# The Prange–Kadanoff cancellation of the electron–phonon enhancement

## Premises and notation

Electrons of charge $-e$, density $n$ and band mass $m$ fill an isotropic parabolic band, whose energies $\xi$ are measured from the chemical potential. Without phonons,

$$k_F=(3\pi^2n)^{1/3},\qquad v=\frac{\hbar k_F}{m},\qquad E_F=\tfrac12mv^2,\qquad N=\frac{mk_F}{2\pi^2\hbar^2},$$

where $N$ is the density of states per spin and volume. Units are SI. The variables $\omega$ and $\Omega$ are energies, $\nu$ is an angular frequency, and fields vary as $e^{-i\nu t}$. The Fermi and Bose functions at temperature $T$ are $f$ and $b$. A star marks a quasiparticle quantity.

- **P1.** The metal is in the normal state, with pairing excluded. The Coulomb interaction between electrons is omitted, and the spin $g$ factor is 2.
- **P2.** The phonons stay in equilibrium, and their highest energy obeys $\Omega_D\ll E_F$ and $\lambda\Omega_D\ll E_F$. In the Migdal approximation the self-energy is the one-phonon term with a dressed electron line. In it $N$ is constant, and the energy integrals have symmetric limits that tend to infinity.
- **P3.** The coupling is independent of the electron momenta, and hence of the scattering angle. It is described by the Eliashberg function $\alpha^2F(\Omega)$, with $\lambda=2\int_0^\infty d\Omega\,\alpha^2F(\Omega)/\Omega$.
- **P4.** Dilute impurities scatter elastically, isotropically and without spin flip. They add $-i\hbar/2\tau$ to the retarded self-energy, where $\tau$ is the lifetime without phonons.
- **P5.** From Problem 2 on, $|\omega|$, $k_BT$, $\hbar\nu$, $\hbar/\tau$ and the cyclotron and Zeeman energies are small compared with $\Omega_D$, and the leading order is kept. Damping by phonons is dropped against damping by impurities.

With the phonon part of the self-energy written $\Sigma$, the retarded Green function and the spectral function are

$$G=\frac{1}{\omega-\xi-\Sigma+i\hbar/2\tau},\qquad A=-\frac1\pi\,\mathrm{Im}\,G .$$

## Problem 1. The Migdal self-energy

Under P2 and P3,

$$\Sigma=\int d\Omega\,\alpha^2F(\Omega)\int d\omega'\rho(\omega')\left[\frac{1-f(\omega')+b(\Omega)}{\omega-\omega'-\Omega+i0}+\frac{f(\omega')+b(\Omega)}{\omega-\omega'+\Omega+i0}\right],\tag{1}$$

with $\rho(\omega')=\int d\xi'A(\xi',\omega')$.

(a) Show that $\Sigma$ depends on frequency but not on momentum, and that $\rho=1$.

(b) Find $\mathrm{Re}\,\Sigma$ at $T=0$ and its slope at $\omega=0$.

(c) For the Debye spectrum $\alpha^2F=\lambda\Omega^2/\Omega_D^2$, $0<\Omega<\Omega_D$, find $\mathrm{Re}\,\Sigma$ and the damping.

**Solution.** (a) By P3 the external momentum appears nowhere on the right of (1), so $\Sigma=\Sigma(\omega)$. At fixed $\omega'$ the function $A$ is then a normalised Lorentzian in $\xi'$. Its area is $\rho=1$, whatever its centre and width.

(b) At $T=0$ the first term of (1) runs over $\omega'>0$ and the second over $\omega'<0$. With limits $\pm W$ their principal values add to

$$\ln\left|\frac{\Omega-\omega}{\Omega+\omega}\right|+\ln\frac{W+\Omega+\omega}{W+\Omega-\omega}.$$

The second logarithm vanishes as $W\to\infty$, and the first has the slope $-2/\Omega$ at $\omega=0$. Therefore

$$\mathrm{Re}\,\Sigma=\int d\Omega\,\alpha^2F\,\ln\left|\frac{\Omega-\omega}{\Omega+\omega}\right|\;\to\;-\lambda\omega\qquad(\omega\to0).\tag{2}$$

(c) Put $x=\omega/\Omega_D$ and $y=\Omega/\Omega_D$. An antiderivative of $y^2\ln|y-x|$ is $\frac13(y^3-x^3)\ln|y-x|-\frac19y^3-\frac16xy^2-\frac13x^2y$. Evaluating it between 0 and 1 and subtracting the same expression with $x\to-x$ gives, for $|x|<1$,

$$\mathrm{Re}\,\Sigma=\frac{\lambda\Omega_D}{3}\left[\ln\frac{1-x}{1+x}+x^3\ln\frac{x^2}{1-x^2}-x\right].\tag{3}$$

The delta functions in (1) give

$$\mathrm{Im}\,\Sigma=-\pi\int d\Omega\,\alpha^2F\,\big[2b(\Omega)+f(\Omega-\omega)+f(\Omega+\omega)\big].$$

At $T=0$ and $|\omega|<\Omega_D$ this is $-\pi\lambda|\omega|^3/3\Omega_D^2$, which vanishes faster than the real part. At $\omega=0$ use $b+f=1/\sinh(\Omega/k_BT)$ and $\int_0^\infty y^2dy/\sinh y=7\zeta(3)/2$. For $k_BT\ll\Omega_D$ the phonon damping at the Fermi level is

$$\frac{\hbar}{\tau_{\rm ph}}=-2\,\mathrm{Im}\,\Sigma(0)=14\pi\zeta(3)\,\lambda\,\frac{(k_BT)^3}{\Omega_D^2}.\tag{4}$$

## Problem 2. The quasiparticles

Find the residue, velocity, mass, density of states and lifetime of the quasiparticles. Which combinations are free of $\lambda$?

**Solution.** Under P5, $\Sigma=-\lambda\omega$, and

$$G=\frac{1}{(1+\lambda)\omega-\xi+i\hbar/2\tau}=\frac{Z}{\omega-Z\xi+iZ\hbar/2\tau},\qquad Z=\frac1{1+\lambda}.$$

The pole lies at the energy $E=Z\xi$ and has the half-width $\hbar/2\tau^*=Z\hbar/2\tau$. Because $\Sigma$ does not depend on $\xi$, the same factor $Z$ scales the dispersion and the width.

The Fermi surface $E=0$ lies at $\xi=0$, and Luttinger's theorem fixes its radius at $k_F$. The velocity is $v^*=\hbar^{-1}dE/dk$, the mass is $m^*=\hbar k_F/v^*$, and counting states gives $N^*dE=N\,d\xi$. Hence

$$v^*=\frac{v}{1+\lambda},\qquad m^*=m(1+\lambda),\qquad N^*=N(1+\lambda),\qquad\tau^*=\tau(1+\lambda).\tag{5}$$

The factor $1+\lambda$ drops out of the combinations

$$ZN^*=N,\qquad N^*v^*=Nv,\qquad \ell\equiv v^*\tau^*=v\tau,\qquad \frac{\tau^*}{m^*}=\frac{\tau}{m}.\tag{6}$$

The first restates $\rho=1$: the levels are denser by $1+\lambda$, and each carries the spectral weight $1/(1+\lambda)$. The third says that the mean free path $\ell$ is unchanged.

## Problem 3. Where the enhancement appears

(a) Find the coefficient $\gamma$ of the electronic heat capacity per volume, $C=\gamma T$.

(b) Find the cyclotron mass in a field $B$.

(c) Find the frequency, the impurity factor and the thermal factor of the first de Haas–van Alphen harmonic.

In (b) and (c) disregard spin and use the zero-field self-energy.

**Solution.** (a) In Landau's theory the entropy at low temperature is that of a Fermi gas with the quasiparticle spectrum. With $f'=\partial f/\partial E$ and $\int dE\,(-f')E^2=\pi^2(k_BT)^2/3$,

$$\gamma=\frac{2N^*}{T^2}\int dE\,(-f')E^2=\frac{2\pi^2}{3}k_B^2N^*=(1+\lambda)\gamma_0,\tag{7}$$

where $\gamma_0$ is the value without phonons.

(b) Take $B$ along $z$. On the extremal orbit, $k_z=0$, the band levels are $\xi_j=\hbar\omega_c(j+\frac12)-E_F$, with the angular frequency $\omega_c=eB/m$. The poles of $G$ lie at $E_j=Z\xi_j$. Their spacing is $\hbar\omega_c^*$, with

$$\omega_c^*=\frac{eB}{m(1+\lambda)},\tag{8}$$

so the cyclotron mass is $m^*$.

(c) The oscillation is set by the extremal slice $k_z=0$, where its phase is stationary in $k_z$. A level of this slice has the energy $E$ when $j+\frac12=B_F/B+E/\hbar\omega_c^*$, where $B_F=\hbar k_F^2/2e$. By Poisson summation the density of levels of this slice is proportional to

$$1-2R_D\cos\left(\frac{2\pi B_F}{B}+\frac{2\pi E}{\hbar\omega_c^*}\right)+\text{higher harmonics}.$$

The frequency $B_F$ in $1/B$ contains no $\lambda$. The Dingle factor $R_D$ is the Fourier transform of a Lorentzian of half-width $\hbar/2\tau^*$, taken at $2\pi/\hbar\omega_c^*$. By (6),

$$R_D=e^{-\pi/\omega_c^*\tau^*}=e^{-\pi/\omega_c\tau}.\tag{9}$$

At finite temperature the harmonic is averaged over $E$ with the weight $-f'$, which multiplies it by

$$R_T=\int dE\,(-f')\cos\frac{2\pi E}{\hbar\omega_c^*}=\frac{X}{\sinh X},\qquad X=\frac{2\pi^2k_BT\,m^*}{\hbar eB}.\tag{10}$$

The mass obtained from the temperature dependence of the amplitude is therefore $m^*$.

## Problem 4. The Pauli susceptibility

(a) Find the spin susceptibility $\chi$ from the Green function.

(b) Find the Landau interaction contained in (1), and use it to recover $\chi$ from $N^*$.

**Solution.** (a) Let $s=\pm1$ label moments parallel and antiparallel to the field, so that $\xi\to\xi-s\mu_BB$. This shifts the integration variable in $\rho$ and leaves $\rho=1$. The self-energy is thus unchanged, and the poles lie at

$$E_s=\frac{\xi-s\mu_BB}{1+\lambda}.$$

The two Fermi surfaces $E_s=0$ lie at $\xi=s\mu_BB$, whatever the value of $\lambda$. By Luttinger's theorem for each spin, the densities change by $\delta n_s=sN\mu_BB$. Their sum is zero, so the chemical potential is unchanged to first order in $B$. The magnetisation is $M=\mu_B(\delta n_+-\delta n_-)$, and

$$\chi=\frac{\mu_0M}{B}=2\mu_0\mu_B^2N.\tag{11}$$

(b) At $B=0$ and $T=0$, move the Fermi step of spin $s$ to a small energy $\Delta$. Replacing $f(\omega')$ by $f(\omega'-\Delta)$ in (1) gives $\Sigma=-\lambda(\omega-\Delta)$ for that spin and no change for the other. The pole moves to $E=(\xi+\lambda\Delta)/(1+\lambda)$.

The step $E=\Delta$ now lies at $\xi=\Delta$, so $\delta n_s=N\Delta$. At fixed momentum the quasiparticle energy has changed by

$$\delta E_s=\frac{\lambda\Delta}{1+\lambda}=\frac{\lambda\,\delta n_s}{N^*}.$$

Define the symmetric and antisymmetric Landau parameters by

$$2N^*\delta E_s=F_0^{\rm s}(\delta n_s+\delta n_{-s})+F_0^{\rm a}(\delta n_s-\delta n_{-s}).$$

Comparison gives $F_0^{\rm s}=F_0^{\rm a}=\lambda$. Spin is conserved, so each quasiparticle carries the moment $\mu_B$, and equilibrium in a field requires $\delta n_s=N^*(s\mu_BB-\delta E_s)$. Solving for $\delta n_s$ gives

$$\chi=\frac{2\mu_0\mu_B^2N^*}{1+F_0^{\rm a}}=2\mu_0\mu_B^2N,$$

in agreement with (11). The interaction cancels the enhancement of the density of states.

## Problem 5. Electrical and thermal conductivity

Use Landau's kinetic equation to find (a) the transverse conductivity $\sigma(q,\nu)$ for $q\ll k_F$, (b) its dc value, and (c) the electronic thermal conductivity. There is no static magnetic field.

**Solution.** (a) Take an electric field $\mathcal E\,e^{iqz-i\nu t}$ along $x$, and write the change of occupation as $-f'\phi$. The distortion $\phi$ is odd in $v_x^*$, so its average over directions vanishes at each energy.

By P3 the self-energy responds to the occupation through this average, so the distortion causes no shift $\delta E$, and each quasiparticle contributes the current $-e\mathbf v^*$. By P4 the scattering-in term is proportional to the same average and also vanishes. The kinetic equation becomes

$$\left(\frac1{\tau^*}-i\nu+iqv_z^*\right)\phi=-e\mathcal E\,v_x^*.$$

The current density is $j=-2eN^*\langle v_x^*\phi\rangle$, where the brackets average over directions. With $u=v_z^*/v^*$, the azimuthal average of $v_x^{*2}$ is $v^{*2}(1-u^2)/2$, and

$$\sigma(q,\nu)=\frac{e^2N^*v^*}{2}\int_{-1}^1\frac{(1-u^2)\,du}{\eta+iqu},\qquad\eta=\frac{1-i\nu\tau^*}{\ell}.\tag{12}$$

By (6), neither $N^*v^*$ nor $\ell$ contains $\lambda$. It enters (12) through the single product $\nu\tau^*$.

(b) At $q=0$ the integral is $4/3\eta$, so $\sigma(0,\nu)=\sigma_{\rm dc}/(1-i\nu\tau^*)$, with

$$\sigma_{\rm dc}=\tfrac23e^2N^*v^{*2}\tau^*=\tfrac23e^2Nv^2\tau=\frac{ne^2\tau}{m}.\tag{13}$$

The Drude peak is narrower by the factor $1+\lambda$, and its height is unchanged.

(c) A static temperature gradient produces $\phi=-\tau^*(E/T)\,\mathbf v^*\!\cdot\nabla T$, whose average over directions is again zero. It drives no electric current at leading order, because $\int dE\,(-f')E=0$. The heat current is $2N^*\int dE\,(-f')E\langle\mathbf v^*\phi\rangle=-\kappa\nabla T$, so

$$\kappa=\tfrac13\gamma T\,v^{*2}\tau^*=\tfrac13\gamma_0T\,v^2\tau.\tag{14}$$

The factors $1+\lambda$ from $\gamma$ and $\tau^*$ cancel the two from $v^{*2}$. Dividing by (13) gives the Wiedemann–Franz law, $\kappa/\sigma_{\rm dc}T=\pi^2k_B^2/3e^2$.

The cancellation concerns the renormalisation factor $1+\lambda$. The phonon damping (4), dropped under P5, remains proportional to $\lambda$.

## Problem 6. The anomalous skin effect

The metal fills $z>0$, and its surface reflects electrons specularly. Omit the displacement current. Find the surface impedance $Z_s=\mathcal E_x(0)/H_y(0)$ in the extreme anomalous limit, where the penetration depth $\delta$ obeys $|\eta|\delta\ll1$.

**Solution.** For $q>0$ the integral in (12) equals

$$\frac2q\left[\left(1+\frac{\eta^2}{q^2}\right)\arctan\frac q\eta-\frac\eta q\right].$$

Since $\mathrm{Re}\,\eta>0$, it tends to $\pi/q$ for $q\gg|\eta|$. The quantity $\eta$ disappears, and with it the remaining dependence on $\lambda$:

$$\sigma(q,\nu)\to\frac{\pi e^2N^*v^*}{2|q|}=\frac{e^2k_F^2}{4\pi\hbar|q|}.\tag{15}$$

Specular reflection is equivalent to continuing the field evenly into $z<0$, with a kink at the surface. Maxwell's equations then give, for the Fourier transform of the field,

$$\big(-q^2+i\mu_0\nu\sigma\big)\,\mathcal E_q=2\mathcal E'(0^+).$$

Faraday's law gives $\mathcal E'(0^+)=i\mu_0\nu H_y(0)$. Transforming back to $z=0$,

$$Z_s=-\frac{2i\mu_0\nu}{\pi}\int_0^\infty\frac{dq}{q^2-i\mu_0\nu\,\sigma(q,\nu)}.$$

Insert (15) and put $q=y/\delta$, with

$$\delta=\left(\frac{2}{\pi\mu_0\nu e^2N^*v^*}\right)^{1/3}=\left(\frac{4\pi\hbar}{\mu_0\nu e^2k_F^2}\right)^{1/3}.\tag{16}$$

The integral becomes

$$\delta\int_0^\infty\frac{y\,dy}{y^3-i}=\delta\int_0^\infty\frac{y^4+iy}{y^6+1}\,dy=\delta\left(\frac\pi3+\frac{i\pi}{3\sqrt3}\right),$$

and therefore

$$Z_s=\frac{2}{3\sqrt3}\,\mu_0\nu\delta\,\big(1-i\sqrt3\big).\tag{17}$$

At a given frequency the impedance is fixed by $k_F$, and contains neither $\lambda$ nor $\tau$. The premise $|\eta|\delta\ll1$ amounts to $\delta\ll\ell$ together with $\nu\delta\ll v^*$.

## Problem 7. A model of lead

Model normal-state lead with the Debye spectrum and $\Omega_D=k_B\Theta_D$, using the compiled value $\Theta_D$ = 105 K (Wikipedia). The assumed parameters are $\lambda$ = 1.5, $n$ = 1.3 × 10²⁹ m⁻³, a band mass $m$ equal to the free-electron mass $m_e$, and $\tau$ = 50 ps. The results are those of this model.

Take $T$ = 0.5 K. Use $B$ = 5 T for the quantum oscillations, and zero static field for transport, with $\nu/2\pi$ = 1 GHz for the skin effect.

(a) Check the premises on the energy and length scales.

(b) Tabulate the quantities of Problems 2 to 6 without and with the coupling.

(c) Recover $\lambda$ from $\gamma$ and $\chi$, and find the error made by combining $m^*$ with $\tau$ in the Drude formula.

**Solution.** (a) The model has $k_F$ = 15.7 nm⁻¹, $E_F$ = 9.36 eV and $\Omega_D$ = 9.05 meV. Thus $\lambda\Omega_D/E_F$ = 0.0015, which meets P2.

The largest of the energies listed in P5 is $\hbar\omega_c$, equal here to the Zeeman splitting, with $\hbar\omega_c/\Omega_D$ = 0.064. At that energy (3) differs from $-\lambda\omega$ by 0.84 %. Equation (4) gives $\tau/\tau_{\rm ph}$ = 0.0059, so the phonon damping at the Fermi level is less than a hundredth of the impurity damping.

For the skin effect, $|\eta|\delta$ = 0.0042, which meets the premise of Problem 6.

Without coupling and with $\lambda$ = 1.5, the conductivity (12) is the same at dc for every $q$, but differs at finite frequency and small $q$. The figure shows its real part against $q\ell$ for $\tau$ = 50 ps, at dc and at the higher frequency $\nu/2\pi$ = 10 GHz, where the coupling raises $\nu\tau$ = 3.1 to $\nu\tau^*$ = 7.9. For $q\gg|\eta|$ all the curves join the limit (15), which contains neither $\lambda$ nor $\nu$.

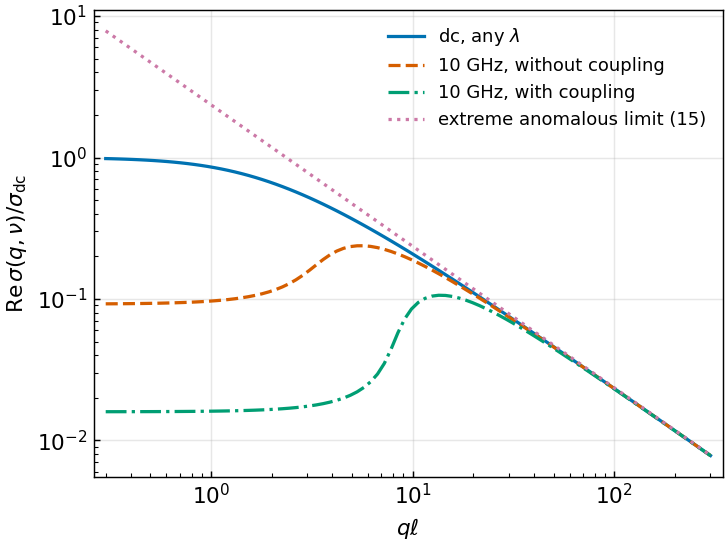

(b) The last column is calculated from the starred quantities (5), with $F_0^{\rm a}=\lambda$ in $\chi$. These quantities change:

| Quantity | Without coupling | With coupling |
|---|---|---|
| Cyclotron and de Haas–van Alphen mass, in $m_e$ | 1 | 2.50 |
| Fermi velocity (m/s) | 1.81 × 10⁶ | 7.26 × 10⁵ |
| Lifetime (ps) | 50.0 | 125 |
| $\gamma$ (J m⁻³ K⁻²) | 81.6 | 204 |
| Cyclotron frequency (GHz) | 140 | 56.0 |
| Thermal factor $R_T$ | 0.714 | 0.187 |

These quantities do not:

| Quantity | Without coupling | With coupling |
|---|---|---|
| Mean free path $\ell$ (m) | 9.07 × 10⁻⁵ | 9.07 × 10⁻⁵ |
| Dingle factor $R_D$ | 0.931 | 0.931 |
| $\chi$ | 1.41 × 10⁻⁵ | 1.41 × 10⁻⁵ |
| $\sigma_{\rm dc}$ (S/m) | 1.83 × 10¹¹ | 1.83 × 10¹¹ |
| $\kappa$ (W m⁻¹ K⁻¹) | 2240 | 2240 |
| Penetration depth $\delta$ (nm) | 299 | 299 |
| $\mathrm{Re}\,Z_s$ (Ω) | 9.07 × 10⁻⁴ | 9.07 × 10⁻⁴ |

(c) The band density of states cancels between (7) and (11), leaving the Wilson ratio

$$R_W=\frac{\pi^2k_B^2}{3\mu_0\mu_B^2}\,\frac{\chi}{\gamma}=\frac1{1+\lambda}.$$

The tabulated values give $R_W$ = 0.400, and $1/R_W-1$ returns $\lambda$ = 1.5.

The expression $ne^2\tau/m^*$ would give 7.33 × 10¹⁰ S/m, too small by the factor 2.5, because it rescales the dispersion of the pole without rescaling its width.

Under P1–P5 the coupling in this model of lead multiplies $\gamma$ and the cyclotron and de Haas–van Alphen masses by 2.5. It cancels from the Pauli susceptibility, the dc electrical and thermal conductivities, and the surface impedance in the extreme anomalous limit.